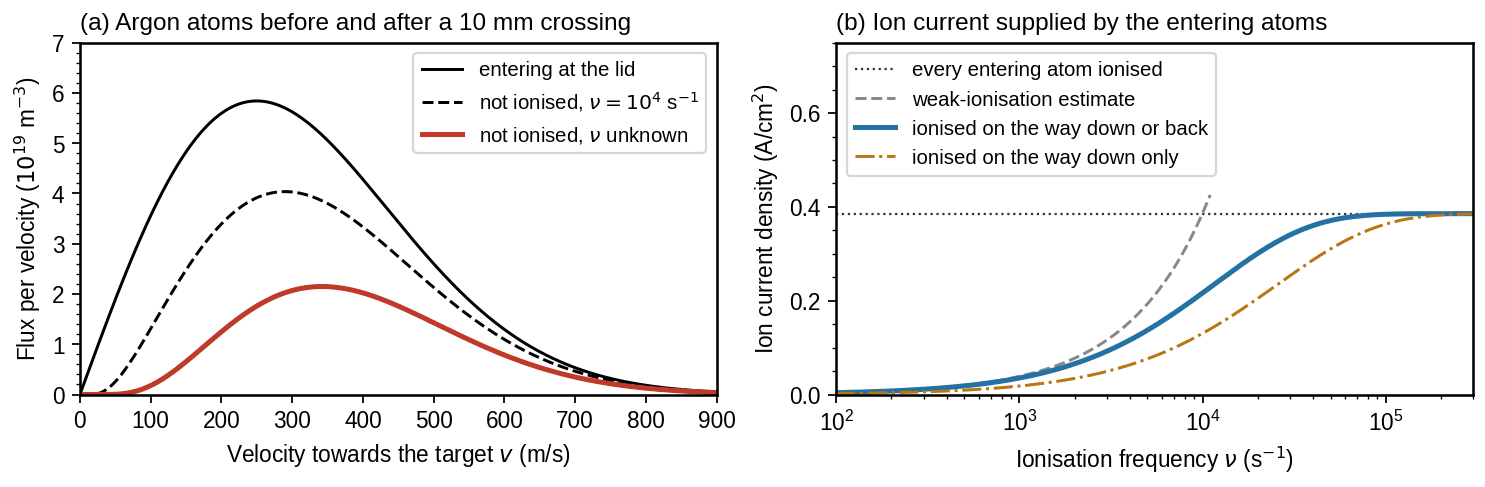

The manuscript concludes that the plasma behind the red curve in panel (a) has three times the electron density of the one behind the dashed curve. The factor of three is sound, but it belongs to the ionisation frequency $\nu$. The step to density doesn't follow from the figure.

The frequency can be recovered from the shape alone. In these calculated curves for argon at 1 Pa and 300 K, an atom with velocity $v$ crosses the height $h = 10$ mm without gas collisions and escapes ionisation with probability $e^{-\nu h/v}$. Slow atoms are exposed longer, so their loss pushes the maximum to the right. If the entering flux peaks at $v_0$ and the surviving flux at $v_p$, setting the derivative to zero gives

$$\nu h = v_p\left(\frac{v_p^2}{v_0^2}-1\right).$$

The dashed curve tests this: with $v_0 = 250$ m/s and $v_p = 290$ m/s, $\nu h$ is 100 m/s, as its label requires. Putting the position of the red maximum into the same formula gives $\nu \approx 3\times10^4$ s$^{-1}$. The heights of the curves aren't needed, though the peak must be read with care: an error of 10 m/s in $v_p$ shifts this $\nu$ by about $0.5\times10^4$ s$^{-1}$. The heights provide a separate check. Where the red curve has fallen to $1/e$, or 37%, of the solid black one, the velocity is $\nu h$ itself.

However, $\nu = k\,n_e$, where $n_e$ is the electron density and $k$ the ionisation coefficient, which rises steeply with electron temperature. For argon, $k$ grows at least tenfold between 2 eV and a little under 3 eV. Within that range, a temperature rise of less than 1 eV could therefore triple $\nu$ at unchanged density. Both explanations give the same red curve, point for point.

Panel (b) can't decide between them, because its horizontal axis is $\nu$ as well. Its blue curve counts each entering atom once, when it is first ionised, and leaves out ions that are neutralised at the target and ionised again. From $10^4$ s$^{-1}$ to the recovered frequency, this first-time supply rises by about half, whichever factor in $k\,n_e$ has changed.

There is a further ambiguity. An atom crossing at constant velocity responds only to $\int \nu\,dz$ over the height. A thin, strongly ionising layer and a uniform plasma with the same integral leave identical survivors, so the shape yields a height-averaged $\nu$ and no local value.

To support the claim, the authors need the electron temperature in both plasmas, resolved over the 10 mm, or a direct measurement of $n_e$, for instance by Thomson scattering, which can supply both. If the temperature proves uniform and equal in the two cases, the factor of three may stand as a ratio of height-averaged densities. Otherwise the conclusion should be restated for $\nu$.